# Why the Fock operator gives the right energy

Two electrons on a Hubbard dimer occupy the Hartree-Fock determinant $\Phi$, which is not the exact ground state. The annihilator $a_p$ is evolved back by a time $s$ with the full $H=\hat h+\hat V$ (hopping plus repulsion), the Fock operator $F$, or $\hat h$ alone.

**Problem.** With $\hbar=1$, the Galitskii-Migdal energy is the average of two numbers: $\langle\hat h\rangle$, which $\Phi$ fixes whatever the evolution, and the coefficient of $is$ in $\sum_p\langle a_p^\dagger a_p(-s)\rangle$ as $s\to0^+$. Use panel (c) to explain why $F$ suffices and $\hat h$ does not.

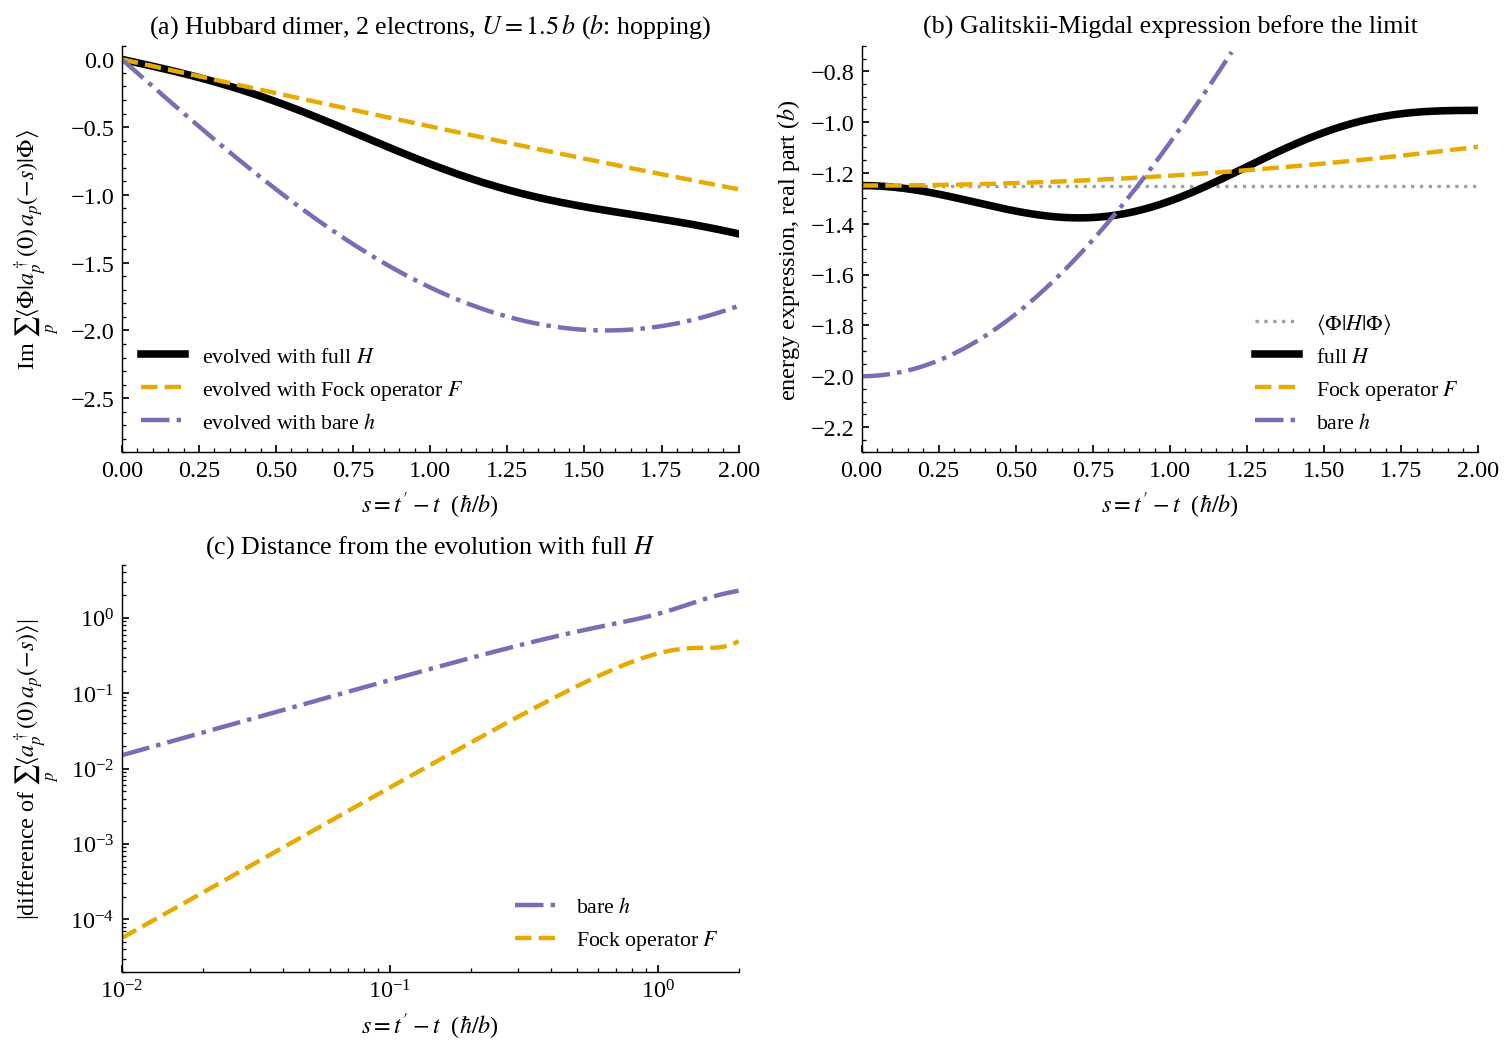

## Solution

Between $s=10^{-2}$ and $10^{-1}$ the blue curve climbs one decade, so its error is linear in $s$. Count the decades for the yellow curve: that number is its leading power, and the linear term is absent.

The coefficients of $is$ are

$$H:\ \langle\hat h\rangle+2\langle\hat V\rangle,\qquad F:\ \langle F\rangle,\qquad \hat h:\ \langle\hat h\rangle.$$

Self-consistency makes the first two equal, because $F$ carries each electron's full repulsion from its partner. For $\hat h$, $2\langle\hat V\rangle$ is missing. The blue curve starts near $1.5\times10^{-2}$ at $s=10^{-2}$, hence $\langle\hat V\rangle\approx0.75\,b$.

**Check.** The formula averages this coefficient with $\langle\hat h\rangle$, so $\hat h$ alone should miss exactly one $\langle\hat V\rangle$. Measure the gap between the starting points at $s=0$ in panel (b).